\textbf{Student.} Three spins $1/2$ have an $8\times8$ density operator, so their relaxation superoperator is a $64\times64$ matrix. Why should it fall into blocks, when the random fields that cause relaxation need have no symmetry at any instant?

\textbf{Lecturer.} Because it is built from averages. Let us fix the premises. An AX$_2$ system has a spin $\mathbf S$ of species A and two spins $\mathbf I_1,\mathbf I_2$ of species X, all of spin $1/2$, and $\mathbf F=\mathbf I_1+\mathbf I_2$. Hamiltonians are in units of angular frequency, and $E$ is the unit operator. First, the static Hamiltonian in a field $B$ along $z$ is
\begin{equation}\label{eq:H0}
H_0=\omega_A S_z+\omega_X F_z,\qquad \omega_{A,X}=-\gamma_{A,X}B,\qquad |\omega_X|>2|\omega_A|>0 .
\end{equation}
Scalar couplings are not part of the model. Second, the perturbation is the Hermitian operator
\begin{equation}\label{eq:H1}
H_1(t)=\sum_a f_a(t)V_a,\qquad [H_0,V_a]=\omega_aV_a .
\end{equation}
The $f_a$ are classical stationary random functions of zero mean, independent of the spin state. Their correlation functions are absolutely integrable and decay within a time $\tau_c$. Treating them as classical is the high-temperature premise: $\hbar|\omega_a|\ll k_BT$, with the Boltzmann factors between spin levels set to one. Third, $\xi\tau_c\ll1$, where $\xi$ is the size of $H_1$. Fourth, $\xi^2\tau_c$ is small compared with every nonzero difference between the frequencies $\omega_a$.

\textbf{Student.} The expansion in operators $V_a$ of definite frequency looks like a fifth premise.

\textbf{Lecturer.} It is a choice of basis. Take for each spin one of $E$, the $z$ component, the raising operator or the lowering operator, and multiply. The 64 products span all operators, and each obeys
\begin{equation}\label{eq:orders}
[S_z,V]=p_AV,\qquad [F_z,V]=p_XV,\qquad \omega_p=p_A\omega_A+p_X\omega_X ,
\end{equation}
where $\omega_p$ is its frequency. The integers $p=(p_A,p_X)$, with $|p_A|\le1$ and $|p_X|\le2$, are the coherence orders of the two species.

We also need the inner product $(M|N)=\mathrm{Tr}(M^\dagger N)$ and the commutation superoperator $\hat VM=[V,M]$. Cyclic invariance of the trace and the Jacobi identity give, respectively,
\begin{equation}\label{eq:hat}
(\hat V)^\dagger=\widehat{V^\dagger},\qquad [\hat V,\hat V']=\widehat{[V,V']} .
\end{equation}

\textbf{Student.} Then show me the superoperator before you claim anything about it.

\textbf{Lecturer.} In the interaction frame the perturbation is
\begin{equation}\label{eq:h}
h(t)=e^{iH_0t}H_1(t)e^{-iH_0t}=\sum_a f_a(t)e^{i\omega_at}V_a ,
\end{equation}
and $\dot\rho=-i\hat h(t)\rho$. Integrate once and substitute the result back:
\begin{equation}
\dot\rho(t)=-i\hat h(t)\rho(0)-\int_0^t d\tau\,\hat h(t)\hat h(t-\tau)\rho(t-\tau).
\end{equation}
The ensemble average $\langle\cdots\rangle$ removes the first term, since the $f_a$ have zero mean. To second order in $H_1$, under the third premise, we replace $\rho(t-\tau)$ by the averaged density operator at time $t$, which I call $\rho$ from now on. For $t\gg\tau_c$ the upper limit goes to infinity. This is the Redfield equation. Since $h$ is Hermitian, I may write the left factor as the adjoint of \eqref{eq:h}:
\begin{equation}\label{eq:redfield}
\dot\rho=-\sum_{a,b}e^{i(\omega_b-\omega_a)t}\,G_{ab}(\omega_b)\,\hat V_a^\dagger\hat V_b\,\rho ,
\end{equation}
with
\begin{equation}
G_{ab}(\omega)=\int_0^\infty\Phi_{ab}(\tau)e^{-i\omega\tau}d\tau,\qquad
\Phi_{ab}(\tau)=\langle f_a^*(t)f_b(t-\tau)\rangle .
\end{equation}
By the fourth premise, terms with $\omega_a\ne\omega_b$ oscillate many times while $\rho$ changes little. The secular approximation replaces the generator by its average over $t$, denoted by a bar, which removes those terms. Then $\dot\rho=-\mathcal R\rho$, with
\begin{equation}\label{eq:R}
\mathcal R=\overline{\int_0^\infty d\tau\,\langle\hat h(t)\hat h(t-\tau)\rangle}
=\sum_{\omega_a=\omega_b}G_{ab}(\omega_a)\,\hat V_a^\dagger\hat V_b .
\end{equation}

\textbf{Student.} A one-sided Fourier transform is complex. I see no reason for $\mathcal R$ to be Hermitian.

\textbf{Lecturer.} It need not be. Call its Hermitian part $\Gamma=(\mathcal R+\mathcal R^\dagger)/2$.

\textbf{Student.} That makes $\Gamma$ Hermitian by definition. You could be throwing away part of the relaxation.

\textbf{Lecturer.} Then look at the remainder. By \eqref{eq:hat} each $\hat h$ is Hermitian, so the adjoint of the first form in \eqref{eq:R} has the two factors in reverse order. The difference contains their commutator, which by \eqref{eq:hat} is itself a commutation superoperator:
\begin{equation}
\frac{\mathcal R-\mathcal R^\dagger}{2}=i\hat H_s,\qquad
H_s=\frac1{2i}\,\overline{\int_0^\infty d\tau\,\langle[h(t),h(t-\tau)]\rangle} .
\end{equation}
The commutator of two Hermitian operators is anti-Hermitian, so $H_s$ is Hermitian. Hence
\begin{equation}\label{eq:motion}
\dot\rho=-i[H_s,\rho]-\Gamma\rho .
\end{equation}
The remainder is a Hamiltonian, the dynamic frequency shift, and it leaves $(\rho|\rho)$ unchanged. This step rests on the high-temperature premise, for classical fields are what made $\mathcal R$ an average of products of two commutation superoperators.

Stationarity gives $\Phi_{ba}^*(\tau)=\Phi_{ab}(-\tau)$, so $G_{ba}^*$ supplies the negative half of the time axis, and
\begin{equation}\label{eq:Gamma}
\Gamma=\sum_{\omega_a=\omega_b}J_{ab}(\omega_a)\,\hat V_a^\dagger\hat V_b,\qquad
J_{ab}(\omega)=\frac12\int_{-\infty}^{\infty}\Phi_{ab}(\tau)e^{-i\omega\tau}d\tau .
\end{equation}

\textbf{Student.} Cross-correlations can be negative. What stops an eigenvalue of $\Gamma$ from being negative too?

\textbf{Lecturer.} The matrix $J(\omega)$ is positive semidefinite as a whole. For any complex numbers $z_a$, write the squared modulus below as a double integral and use the time difference $\tau$ as a variable:
\begin{equation}
\frac1{2t_0}\Big\langle\Big|\int_0^{t_0}\sum_bz_bf_b(t)e^{i\omega t}dt\Big|^2\Big\rangle
=\frac12\int_{-t_0}^{t_0}\Big(1-\frac{|\tau|}{t_0}\Big)\sum_{a,b}z_a^*\Phi_{ab}(\tau)z_b\,e^{-i\omega\tau}d\tau .
\end{equation}
The left side is nonnegative. Because $\Phi_{ab}$ is absolutely integrable, the right side tends to $\sum z_a^*J_{ab}z_b$ as $t_0\to\infty$. At each frequency we can therefore write $J_{ab}=\sum_k\eta_kw_{ak}w_{bk}^*$ with eigenvalues $\eta_k\ge0$. Put $D_k=\sum_bw_{bk}^*V_b$ and let $k$ run over all frequencies as well. Then
\begin{equation}\label{eq:positive}
\Gamma=\sum_k\eta_k\hat D_k^\dagger\hat D_k,\qquad
(M|\Gamma M)=\sum_k\eta_k\,\big\|[D_k,M]\big\|^2\ge0 .
\end{equation}
So $\Gamma$ is positive semidefinite, and its null vectors are the operators that commute with every $D_k$ having $\eta_k>0$. The unit operator is one of them. From $\Gamma E=0$ and Hermiticity follows $\mathrm{Tr}(\Gamma\rho)=(\Gamma E|\rho)=0$, so the trace of $\rho$ is conserved.

\textbf{Student.} Then $E/8$ is stationary, and it has no magnetization.

\textbf{Lecturer.} It is the equilibrium state when the Boltzmann factors are one. To retain a small equilibrium polarization I add a premise: \eqref{eq:motion} governs the deviation $\rho-\rho_{\rm eq}$, with $\rho_{\rm eq}\propto\exp(-\hbar H_0/k_BT)$. The superoperator stays the same.

Now the blocks. Equations \eqref{eq:H1} and \eqref{eq:hat} give $[\hat H_0,\hat V_b]=\omega_b\hat V_b$ and, by taking the adjoint, $[\hat H_0,\hat V_a^\dagger]=-\omega_a\hat V_a^\dagger$. The product rule yields
\begin{equation}
[\hat H_0,\hat V_a^\dagger\hat V_b]=(\omega_b-\omega_a)\hat V_a^\dagger\hat V_b .
\end{equation}
The right side vanishes for each term that the secular average kept. Therefore
\begin{equation}\label{eq:commute}
[\hat H_0,\Gamma]=0 .
\end{equation}
Between operators $M$ and $N$ of frequencies $\omega_p$ and $\omega_{p'}$ this reads $(\omega_p-\omega_{p'})(M|\Gamma N)=0$, so $\Gamma$ does not connect different frequencies.

\textbf{Student.} That conserves one number, the frequency. You want two, $p_A$ and $p_X$.

\textbf{Lecturer.} Here the inequality in \eqref{eq:H0} enters. If two pairs of orders differ in $p_A$ alone, their frequencies differ by at least $|\omega_A|$. If they differ in $p_X$, the frequencies differ by at least $|\omega_X|-2|\omega_A|$, since $p_A$ can change by at most 2. Distinct pairs are thus separated by at least
\begin{equation}\label{eq:gap}
\delta=\min\big(|\omega_A|,\ |\omega_X|-2|\omega_A|\big)>0 .
\end{equation}
The frequency determines both orders, and $\Gamma$ is block diagonal in $p_A$ and $p_X$ separately. Your objection would stand at $\omega_X=2\omega_A$, where $(1,0)$ and $(-1,1)$ share a frequency and \eqref{eq:commute} does not separate them.

\textbf{Student.} My first objection remains for the exchange of the X spins. The two A--X bonds point in different directions, so exchanging the spins changes $H_1(t)$.

\textbf{Lecturer.} The instantaneous Hamiltonian need not be invariant. Define a symmetry of the averaged problem as a unitary operator $U$ that commutes with $H_0$ and leaves the two-time correlations unchanged:
\begin{equation}\label{eq:symmetry}
\big\langle UH_1(t)U^\dagger\otimes UH_1(t')U^\dagger\big\rangle=\big\langle H_1(t)\otimes H_1(t')\big\rangle .
\end{equation}
Let $\mathcal UM=UMU^\dagger$. Then $\mathcal U\hat h\,\mathcal U^{-1}$ is the commutation superoperator of $UhU^\dagger$. Since $U$ commutes with $H_0$, this is the interaction-frame form of $UH_1U^\dagger$. The first form in \eqref{eq:R} depends on the perturbation through its two-time correlations, so \eqref{eq:symmetry} gives $\mathcal U\mathcal R\,\mathcal U^{-1}=\mathcal R$. The superoperator $\mathcal U$ is unitary, so the same holds for $\mathcal R^\dagger$, and
\begin{equation}
[\mathcal U,\Gamma]=0 .
\end{equation}
For a group of $n_G$ such permutations, the projector on an irreducible representation $\lambda$ of dimension $n_\lambda$ and character $\chi_\lambda$ is
\begin{equation}
\mathcal P_\lambda=\frac{n_\lambda}{n_G}\sum_U\chi_\lambda(U)^*\,\mathcal U .
\end{equation}
It commutes with $\Gamma$, and hence $\mathcal P_\lambda\Gamma\mathcal P_{\lambda'}=\Gamma\mathcal P_\lambda\mathcal P_{\lambda'}=0$ for $\lambda\ne\lambda'$. For the exchange of two spins the projectors are $(1\pm\mathcal U)/2$: symmetric and antisymmetric operators relax separately.

\textbf{Student.} How much does that leave of the 64 dimensions?

\textbf{Lecturer.} Define $Q=\mathbf I_1\cdot\mathbf I_2$ and $W=3I_{1z}I_{2z}-Q$. The 16 operators of the X pair sort as follows.
\begin{equation}
\begin{array}{c|l|l}
p_X&\text{symmetric}&\text{antisymmetric}\\ \hline
0&E,\ F_z,\ Q,\ W&I_{1z}-I_{2z},\ I_{1+}I_{2-}-I_{1-}I_{2+}\\
\pm1&I_{1\pm}+I_{2\pm},\ I_{1\pm}I_{2z}+I_{1z}I_{2\pm}&I_{1\pm}-I_{2\pm},\ I_{1\pm}I_{2z}-I_{1z}I_{2\pm}\\
\pm2&I_{1\pm}I_{2\pm}&\text{none}
\end{array}
\end{equation}
These are eight classes. Multiply each by $S_+$, by $S_-$, or by the pair $E,S_z$, according to the value of $p_A$. That makes 24 blocks. The largest is the symmetric block with $p=(0,0)$, of dimension eight.

\textbf{Student.} If exchange symmetry is conserved, the population of the X singlet cannot relax.

\textbf{Lecturer.} That does not follow. We classified operators, and the singlet projector $E/4-Q$ is a symmetric operator, in the same block as the triplet projector. By \eqref{eq:positive} it is conserved if it commutes with every $D_k$ of nonzero weight, a condition that \eqref{eq:symmetry} does not impose. We shall compute a nonzero rate for $Q$.

There is one more division. Call the number $n$ of spins that contribute a factor other than $E$ to a product operator its spin order, and $(-1)^n$ its parity.

\textbf{Student.} Surely a dipolar coupling does not conserve that. Commuting $S_zI_{1z}$ with $S_x$ gives $iS_yI_{1z}$, which turns one factor into two.

\textbf{Lecturer.} One commutator reverses the parity, but $\Gamma$ contains two. With the Pauli matrix $\sigma_y$ and the transpose $\mathsf T$ in the Zeeman basis, define
\begin{equation}
\Pi M=\Lambda M^{\mathsf T}\Lambda^\dagger,\qquad \Lambda=\sigma_y\otimes\sigma_y\otimes\sigma_y .
\end{equation}
Each Pauli matrix obeys $\sigma_y\sigma_i^{\mathsf T}\sigma_y=-\sigma_i$, so $\Pi$ multiplies a product of order $n$ by $(-1)^n$. The products form an orthogonal basis, so $\Pi$ is Hermitian and $\Pi^2=1$. Transposition reverses the order of factors: $\Pi(MN)=(\Pi N)(\Pi M)$. For $V$ of order $n$ we get $\Pi[V,\Pi M]=[M,\Pi V]=-(-1)^n[V,M]$, that is,
\begin{equation}\label{eq:flip}
\Pi\hat V\Pi=(-1)^{n+1}\hat V .
\end{equation}
Split the perturbation into a part $h_l$ linear in the spins, such as shielding anisotropy, and a part $h_b$ bilinear in different spins, such as the dipolar couplings. The Zeeman Hamiltonian rotates each spin separately, so the split survives in the interaction frame. By \eqref{eq:flip}, $\hat h_l$ commutes with $\Pi$ and $\hat h_b$ anticommutes with it. Insert $h=h_l+h_b$ in \eqref{eq:R}, take the Hermitian part, and collect both mixed products in $\Gamma_{lb}$:
\begin{equation}\label{eq:parity}
\Gamma=\Gamma_{ll}+\Gamma_{bb}+\Gamma_{lb},\qquad
\Pi\Gamma\Pi=\Gamma_{ll}+\Gamma_{bb}-\Gamma_{lb} .
\end{equation}
One mechanism acting alone, linear or bilinear, therefore conserves the parity of spin order.

\textbf{Student.} Even if different dipolar couplings are correlated with each other?

\textbf{Lecturer.} Yes, their cross terms belong to $\Gamma_{bb}$. The elements between even and odd operators all come from $\Gamma_{lb}$, the correlation of a linear with a bilinear interaction. Notice that this is a statement about $\Gamma$. A coherent scalar coupling added to \eqref{eq:motion} would be bilinear, and by \eqref{eq:flip} it would connect the two parities.

\textbf{Student.} I would like to see all this in numbers.

\textbf{Lecturer.} Take a model of the methylene group of malonic acid in solution, with A standing for carbon-13 and X for the protons. Its geometry and parameters are assumed, so the results are the model's. Assume a rigid group with two bonds of length $r$ at the tetrahedral angle, whose cosine is $-1/3$. The X--X distance is then $r\sqrt{8/3}$. Give A an axial shielding tensor of anisotropy $\Delta\sigma=\sigma_\parallel-\sigma_\perp$, with its axis normal to the plane of the three nuclei.

There are four interactions, $\mu=1,\dots,4$: the couplings A--X$_1$, A--X$_2$ and X$_1$--X$_2$, and the shielding. With $\mathbf u_\mu$ the unit vector along its axis, each has the form
\begin{equation}
\xi_\mu\big[3(\mathbf K\cdot\mathbf u_\mu)(\mathbf L\cdot\mathbf u_\mu)-\mathbf K\cdot\mathbf L\big]
=\xi_\mu\sum_{m=-2}^{2}C_{2m}^*(\mathbf u_\mu)\,V^\mu_m .
\end{equation}
Here $\mathbf K$ and $\mathbf L$ are the two coupled spins or, for the shielding, $\mathbf S$ and the unit vector along $z$. With $C_{2m}=\sqrt{4\pi/5}\,Y_{2m}$ in the Condon--Shortley convention,
\begin{equation}\label{eq:tensors}
\begin{aligned}
V_0&=2K_zL_z-\tfrac12(K_+L_-+K_-L_+),\\
V_{\pm1}&=\mp\sqrt{3/2}\,(K_\pm L_z+K_zL_\pm),\qquad
V_{\pm2}=\sqrt{3/2}\,K_\pm L_\pm .
\end{aligned}
\end{equation}
The strengths, in SI units, are
\begin{equation}
\xi_1=\xi_2=d=-\frac{\mu_0\hbar\gamma_A\gamma_X}{4\pi r^3},\qquad
\xi_3=-\frac{\mu_0\hbar\gamma_X^2}{4\pi(8/3)^{3/2}r^3},\qquad
\xi_4=c=\frac{\gamma_AB\,\Delta\sigma}{3}.
\end{equation}
Assume isotropic rotational diffusion, under which every harmonic of rank two decays with one time constant $\tau_c$. Orthogonality and the addition theorem fix the value at $\tau=0$, and so
\begin{equation}
\big\langle C_{2m}(\mathbf u_\mu(t))\,C^*_{2m'}(\mathbf u_\nu(t-\tau))\big\rangle
=\tfrac15\delta_{mm'}\kappa_{\mu\nu}e^{-|\tau|/\tau_c},\qquad
\kappa_{\mu\nu}=P_2(\mathbf u_\mu\cdot\mathbf u_\nu),
\end{equation}
where $P_2(x)=(3x^2-1)/2$. The geometry gives $\kappa_{12}=-1/3$, $\kappa_{13}=\kappa_{23}=1/2$ and $\kappa_{14}=\kappa_{24}=\kappa_{34}=-1/2$. Exchanging the X spins swaps the spin operators of interactions 1 and 2 and leaves the others unchanged. The matrix $g_{\mu\nu}=\xi_\mu\xi_\nu\kappa_{\mu\nu}$ is invariant under that swap, so \eqref{eq:symmetry} holds.

Let $V_{\mu p}$ be the part of $V^\mu_m$ with orders $p$, where $m=p_A+p_X$. Equation \eqref{eq:Gamma} becomes
\begin{equation}\label{eq:elements}
(M|\Gamma N)=\sum_pj(\omega_p)\sum_{\mu,\nu}g_{\mu\nu}\big([V_{\mu p},M]\,\big|\,[V_{\nu p},N]\big),\qquad
j(\omega)=\frac15\,\frac{\tau_c}{1+\omega^2\tau_c^2}.
\end{equation}

\textbf{Student.} Then tell me what $S_z$ relaxes into.

\textbf{Lecturer.} It lies in the block of dimension eight. Remove the null vector $E$, and an orthonormal basis of the rest is
\begin{equation}
\begin{aligned}
\text{odd:}\quad&O_1=\frac{S_z}{\sqrt2},\quad O_2=\frac{F_z}{2},\quad O_3=\sqrt{\frac83}\,S_zQ,\quad O_4=\frac{2}{\sqrt3}\,S_zW,\\
\text{even:}\quad&O_5=S_zF_z,\quad O_6=\sqrt{\frac23}\,Q,\quad O_7=\frac{W}{\sqrt3}.
\end{aligned}
\end{equation}
Write $\Gamma_{ik}=(O_i|\Gamma O_k)$. Terms with $p_A=0$ commute with $S_z$ and drop out of the first row. Those with $p_A=1$ have the form $S_+Z$. By \eqref{eq:tensors}, the coupling to spin $k$ has $Z=-\tfrac12I_{k-}$, $-\sqrt{3/2}\,I_{kz}$ and $\sqrt{3/2}\,I_{k+}$ for $p_X=-1$, $0$ and $1$, and the shielding has $Z=-\sqrt{3/2}\,E$ for $p_X=0$. For a Hermitian operator $Y$ of the X pair, with braces denoting the anticommutator,
\begin{equation}
[S_+Z,S_zY]=-\tfrac12S_+\{Z,Y\},\qquad [S_+Z,Y]=S_+[Z,Y].
\end{equation}
The terms with $p_A=-1$ contribute the complex conjugates, which doubles these real sums. With traces over the four states of the pair,
\begin{equation}
\begin{aligned}
(S_z|\Gamma\,S_zY)&=\sum_{p_X,\mu,\nu}j(\omega_A+p_X\omega_X)\,g_{\mu\nu}\,\mathrm{Tr}\big(Z_\mu^\dagger\{Z_\nu,Y\}\big),\\
(S_z|\Gamma\,Y)&=-2\sum_{p_X,\mu,\nu}j(\omega_A+p_X\omega_X)\,g_{\mu\nu}\,\mathrm{Tr}\big([Z_\mu^\dagger,Z_\nu]\,Y\big).
\end{aligned}
\end{equation}
In the first line we need $\mathrm{Tr}\,E=4$, $\mathrm{Tr}\,I_{kz}^2=1$ and $\mathrm{Tr}\,I_{k-}I_{k+}=2$. Further, $\mathrm{Tr}(I_{1z}\{I_{2z},Y\})$ is $1/2$ for $Y=Q$ and $1$ for $Y=W$, while $\mathrm{Tr}(I_{1\mp}\{I_{2\pm},Y\})$ is $1$ and $-1$, respectively. In the second line the commutator is zero or a multiple of $I_{kz}$, which overlaps with $F_z$ and is orthogonal to $Q$ and $W$. With $j_A=j(\omega_A)$ and $j_\pm=j(\omega_A\pm\omega_X)$,
\begin{equation}\label{eq:row}
\begin{aligned}
\Gamma_{11}&=d^2(j_-+3j_A+6j_+)+6c^2j_A,\\
\Gamma_{12}&=d^2(6j_+-j_-)/\sqrt2,\\
\Gamma_{13}&=\kappa_{12}d^2(j_-+3j_A+6j_+)/\sqrt3,\\
\Gamma_{14}&=\kappa_{12}d^2(6j_A-j_--6j_+)/\sqrt6,\\
\Gamma_{15}&=6\sqrt2\,\kappa_{14}\,d\,c\,j_A,\qquad \Gamma_{16}=\Gamma_{17}=0 .
\end{aligned}
\end{equation}
The elements between odd operators contain $d^2$ or $c^2$, and the one that crosses to even parity contains $dc$, as \eqref{eq:parity} requires.

\textbf{Student.} You still have to show that the premises hold for your numbers.

\textbf{Lecturer.} Take $B=10$ T and the assumed values $\gamma_A=6.7 \times 10^{7}\,\mathrm{s^{-1}T^{-1}}$, $\gamma_X=2.7 \times 10^{8}\,\mathrm{s^{-1}T^{-1}}$, $r=0.11$ nm, $\Delta\sigma=5 \times 10^{-5}$ and $\tau_c=20$ ps. Then $d=-1.43 \times 10^{5}\,\mathrm{s^{-1}}$, $\xi_3=-1.33 \times 10^{5}\,\mathrm{s^{-1}}$ and $c=1.12 \times 10^{4}\,\mathrm{s^{-1}}$, so $|d|$ is the largest strength. The ratio $\omega_X/\omega_A=4.03$ exceeds 2. At $T=300$ K the highest frequency among the $V_{\mu p}$ gives $2\hbar|\omega_X|/k_BT=1.4 \times 10^{-4}$. The third and fourth premises are met with $|d|\tau_c=2.9 \times 10^{-6}$ and $d^2\tau_c/\delta=6.1 \times 10^{-10}$.

Equation \eqref{eq:row} gives
\begin{equation}
\begin{aligned}
\Gamma_{11}&=0.822\,\mathrm{s^{-1}},&\Gamma_{12}&=0.289\,\mathrm{s^{-1}},&\Gamma_{13}&=-0.158\,\mathrm{s^{-1}},\\
\Gamma_{14}&=0.0109\,\mathrm{s^{-1}},&\Gamma_{15}&=0.0272\,\mathrm{s^{-1}}.&&
\end{aligned}
\end{equation}
Evaluating \eqref{eq:elements} with the $8\times8$ spin matrices supplies the other rows. It gives $\Gamma_{66}=1.09\,\mathrm{s^{-1}}$, so the singlet population does relax. The seven eigenvalues, in $\mathrm{s^{-1}}$, are
\begin{equation}
0.457,\quad 0.607,\quad 0.629,\quad 0.820,\quad 1.07,\quad 1.29,\quad 1.52.
\end{equation}
All are positive, so the multiples of $E$ are the only null vectors in this block.

\textbf{Student.} And if I invert the A magnetization, does the frequency shift spoil that reading of the first row?

\textbf{Lecturer.} No. To first order in the polarization, the deviation from equilibrium starts as a multiple of $O_1$. The shift $H_s$ consists of commutators $[V_a^\dagger,V_b]$ of equal frequency, so it has orders $(0,0)$ and commutes with $S_z$. Per unit initial deviation, the component along $O_k$ therefore starts with slope $-\Gamma_{1k}$. The correlated dipolar couplings create the three-spin orders $O_3$ and $O_4$, which are odd like $S_z$. The even two-spin order $O_5$ appears at $3.3$ percent of the rate at which $O_1$ decays. Set $\Delta\sigma=0$, and that element vanishes with the rest of $\Gamma_{lb}$: the seven-dimensional matrix splits into an odd block of dimension four and an even block of dimension three.

The ratio $\Gamma_{1k}/\Gamma_{11}$, which compares the initial slope along $O_k$ with that along $O_1$, is plotted from \eqref{eq:row} against $\tau_c$, with $B=10$ T, $r=0.11$ nm and again $\Delta\sigma=5 \times 10^{-5}$. At our $\tau_c=20$ ps the transfer to the X magnetization $O_2$ is the largest, but it fades for slower tumbling, while the ratio for $O_4$ changes sign and grows in magnitude and that for $O_3$ hardly moves. The one curve that crosses to even parity, that of $O_5$, rises from about 3.3 percent and levels off once $|\omega_A|\tau_c\gg1$.

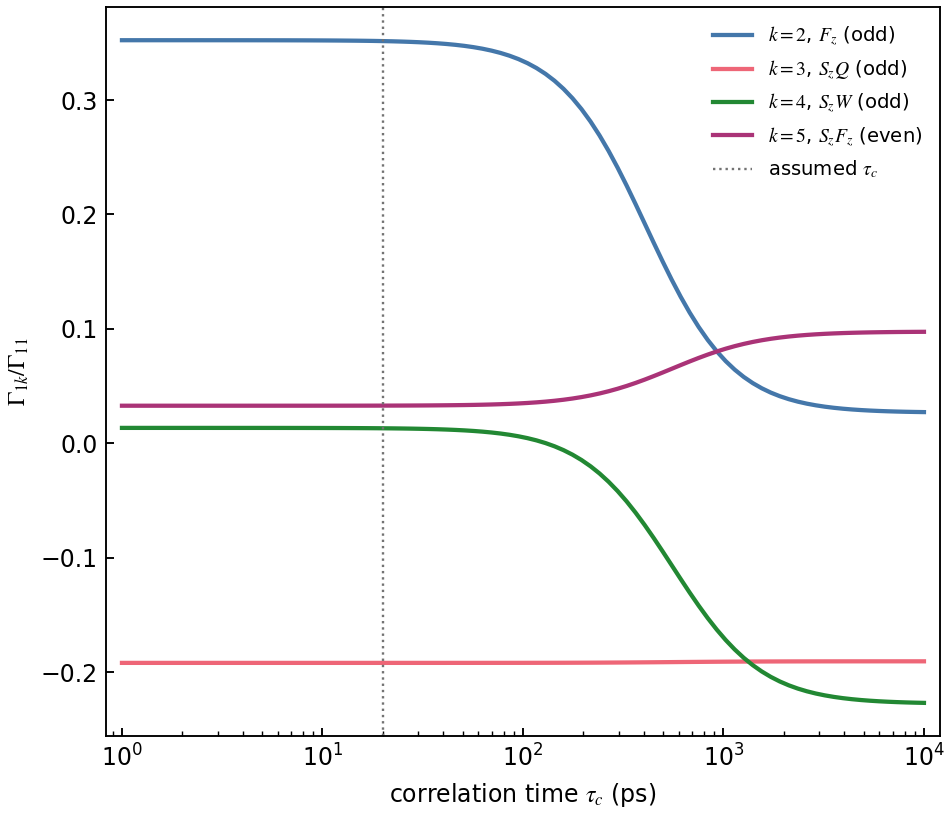

